# Why does my Be–Be dispersion energy fall off as $R^{-2}$?

I am computing the non-retarded dispersion energy of two Be atoms a distance $R$ apart, without a multipole expansion. In atomic units, with $\chi=\delta n/\delta v$ at imaginary frequency $iu$,

$$E=-\frac1{2\pi}\int_0^\infty\! du\int\frac{\chi_A(\mathbf r_1,\mathbf r_2;iu)\,\chi_B(\mathbf r_3,\mathbf r_4;iu)}{|\mathbf r_1-\mathbf r_3|\,|\mathbf r_2-\mathbf r_4|}\,d^3r_1\cdots d^3r_4.\tag{1}$$

I expected $-C_6/R^6$ at long range, but both uncoupled and coupled Kohn–Sham responses give an $R^{-2}$ tail. What went wrong?

---

## Answer

Such a tail arises when $\chi$ violates charge conservation. Here is a model in which the mistake can be followed analytically.

### The model

Equation (1) holds to second order in the interatomic Coulomb interaction, for ground-state atoms without electron exchange between them. Represent each Be atom by two valence electrons in the lowest orbital $\phi_0$ of an isotropic harmonic Kohn–Sham potential, with an assumed level spacing $\epsilon$ of 0.2 hartree. All numbers below belong to this model.

The function $g=\phi_0^2$ is a normalised Gaussian of variance $\sigma^2=1/(2\epsilon)$ per axis. Keep three p transitions at $\epsilon_p=\epsilon$ and one s transition at $\epsilon_s=2\epsilon$, with transition densities $\rho_k=\phi_0\phi_k$.

In the Dyson equation $\chi=\chi_0+\chi_0f\chi$, take $f=\lambda/(2|\mathbf r-\mathbf r'|)$. Then $\lambda=0$ is the uncoupled response, and $\lambda=1$ is the coupled response with the Hartree-plus-exchange kernel of a two-electron singlet. The four transitions differ in symmetry and do not mix, so

$$\chi=-\sum_k\frac{4\epsilon_k\,\rho_k(\mathbf r)\rho_k(\mathbf r')}{\Omega_k^2+u^2},\qquad \Omega_k^2=\epsilon_k^2+2\lambda\epsilon_k(\rho_k|\rho_k),\tag{2}$$

where $(\cdot|\cdot)$ is the Coulomb integral. Integrating (1) over $u$ gives

$$E=-\sum_{kl}w_{kl}\,(\rho_k^A|\rho_l^B)^2,\qquad w_{kl}=\frac{4\epsilon_k\epsilon_l}{\Omega_k\Omega_l(\Omega_k+\Omega_l)}.\tag{3}$$

### The wrong attempt

**This attempt contains a faulty line, and its result is wrong.** Build the excited orbitals by multiplying $\phi_0$ by powers of the coordinates and normalising. This gives $\phi_x=x\phi_0/\sigma$, likewise for $y$ and $z$, and, since $\langle r^4\rangle=15\sigma^4$,

$$\phi_s=\frac{r^2}{\sqrt{15}\,\sigma^2}\,\phi_0.\tag{4}$$

The transition densities are derivatives of $g$:

$$\rho_x=-\sigma\,\partial_xg,\qquad \rho_s=Lg,\qquad L=q+c\,\sigma^2\nabla^2,$$

with $q=3/\sqrt{15}$ and $c=1/\sqrt{15}$. All Coulomb integrals therefore follow from

$$J(R)=(g_A|g_B)=\frac{\operatorname{erf}(R/2\sigma)}{R}.$$

With $J_0=1/(\sqrt\pi\,\sigma)$ and $t=R^2/(4\sigma^2)$,

$$\sigma^2\nabla^2J=-\tfrac12J_0e^{-t},\qquad \sigma^4\nabla^4J=\tfrac14J_0(3-2t)e^{-t}.$$

At $R=0$ one obtains the integrals needed in (2): $(\rho_x|\rho_x)=J_0/6$ and $(\rho_s|\rho_s)=J_0(q^2-qc+\tfrac34c^2)$. With primes for $d/dR$, (3) becomes

$$E=-w_{pp}\sigma^4\left[J''^2+2(J'/R)^2\right]-2w_{sp}\sigma^2\left[(LJ)'\right]^2-w_{ss}\left(L^2J\right)^2.\tag{5}$$

At large $R$, $J\to1/R$ and $LJ\to q/R$, so

$$E\simeq-\frac{C_2}{R^2}-\frac{C_4}{R^4}-\frac{C_6}{R^6}\qquad\textbf{(wrong)},$$

with $C_2=w_{ss}q^4$, $C_4=2w_{sp}q^2\sigma^2$ and $C_6=6w_{pp}\sigma^4$.

### The symptom

The $R^{-2}$ term is the square of a charge–charge interaction, and the $R^{-4}$ term is the square of a charge–dipole interaction. An atom with a fixed electron number has no fluctuating charge to supply either.

To confirm this, apply a static uniform potential $\delta v$. It shifts the energy zero and must leave the density unchanged. Yet $\int\rho_s\,d^3r=q$, so (2) predicts a change in electron number

$$\delta N=-\frac{4\epsilon_sq^2}{\Omega_s^2}\,\delta v\neq0.$$

Coupling does not cure this: it multiplies $C_2$ by $(\epsilon_s/\Omega_s)^3$, which is 0.413 here. Checking that $E$ stays finite at $R=0$ does not expose it either, because $J$ is smooth and (5) is finite for any $q$.

### The faulty line

It is (4). That orbital is normalised but not orthogonal to the occupied one: $\langle\phi_0|\phi_s\rangle=q$. Its transition density carries charge, which breaks the condition

$$\int\chi(\mathbf r,\mathbf r';iu)\,d^3r=0.$$

### The mended derivation

Project out $\phi_0$ and normalise again:

$$\phi_s=\frac{r^2/\sigma^2-3}{\sqrt6}\,\phi_0.$$

This is the oscillator eigenfunction lying $2\epsilon$ above $\phi_0$. Now $q=0$ and $c=1/\sqrt6$, so every transition density integrates to zero, and (2) conserves charge for either $\lambda$. The frequencies are

$$\Omega_p^2=\epsilon^2+\tfrac13\lambda\epsilon J_0,\qquad \Omega_s^2=4\epsilon^2+\tfrac12\lambda\epsilon J_0,$$

and (5) becomes

$$\boxed{E=-w_{pp}\sigma^4\left[J''^2+2(J'/R)^2\right]-J_0^2e^{-2t}\left[\frac{w_{sp}\,t}{12}+w_{ss}\left(\frac{3-2t}{24}\right)^2\right]}$$

At $R=0$ this has the finite value $-J_0^2(w_{pp}/12+w_{ss}/64)$. The s transition now contributes through terms that decay as Gaussians, leaving

$$E\simeq-\frac{C_6}{R^6},\qquad C_6=\frac{3}{\Omega_p^3}.$$

This equals the Casimir–Polder result $(3/\pi)\int_0^\infty\alpha(iu)^2du$ for the model's polarisability $\alpha(iu)=2/(\Omega_p^2+u^2)$.

### Size of the error

The coefficients, in atomic units, are:

| Response | Spurious $C_2$ | Spurious $C_4$ | $C_6$ |
|---|---|---|---|
| uncoupled | 1.80 | 20 | 375 |
| coupled | 0.744 | 8.96 | 186 |

The non-expanded energies, in hartree, are:

| $R$ (bohr) | Response | $-E$, wrong | $-E$, mended | Ratio |
|---|---|---|---|---|
| 5 | uncoupled | 0.0855 | 0.0101 | 8.44 |
| 5 | coupled | 0.0366 | 0.00518 | 7.07 |
| 10 | uncoupled | 0.0204 | 3.74 × 10⁻⁴ | 54.4 |
| 10 | coupled | 0.00851 | 1.86 × 10⁻⁴ | 45.8 |
| 20 | uncoupled | 0.00463 | 5.86 × 10⁻⁶ | 790 |
| 20 | coupled | 0.00192 | 2.91 × 10⁻⁶ | 659 |

Omitting the coupling raises $C_6$ by a factor of 2.01. The slip raises the magnitude of the coupled energy at 10 bohr by the larger factor 45.8, and this ratio grows as $(C_2/C_6)R^4$ at long range. Because the slip leaves the p transitions untouched, the wrong and mended responses have the same dipole polarisability and the same $C_6$. The check that separates them is $\int\chi\,d^3r=0$.

At what distance does the spurious tail take over? The plot shows $-E$ against $R$ on logarithmic axes for the wrong and mended responses at $\epsilon$ = 0.2 hartree, with the leading long-range term of each coupled energy. By 10 bohr the wrong energies already run close to an $R^{-2}$ law and the mended ones follow $R^{-6}$; coupling lowers both curves but changes neither power.

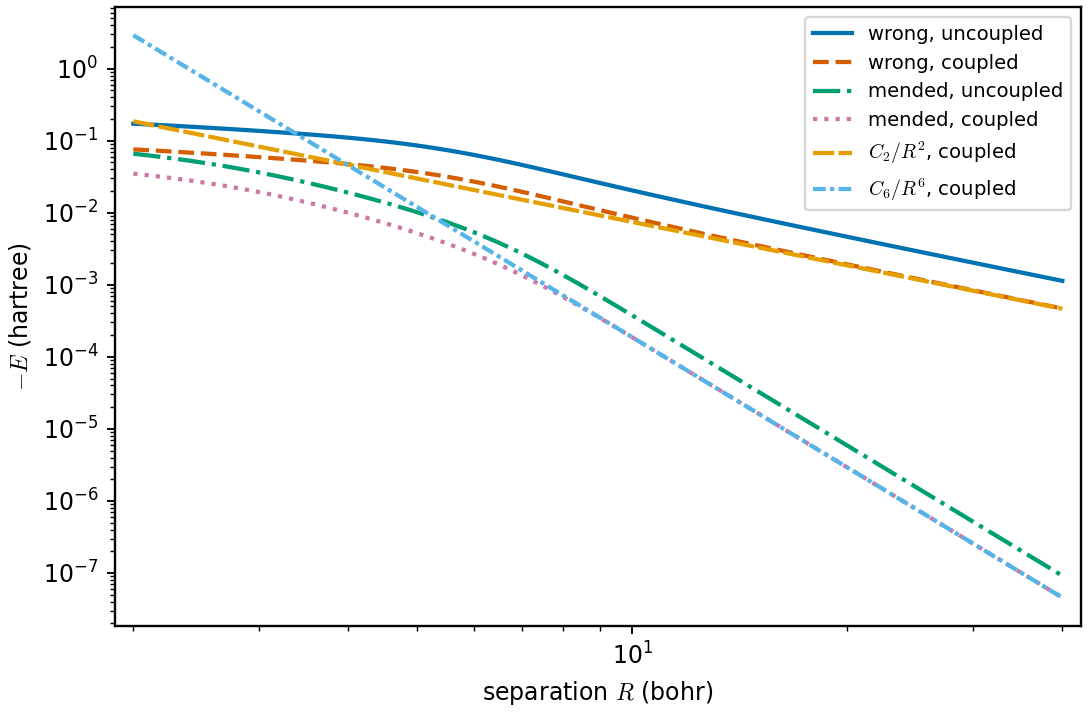

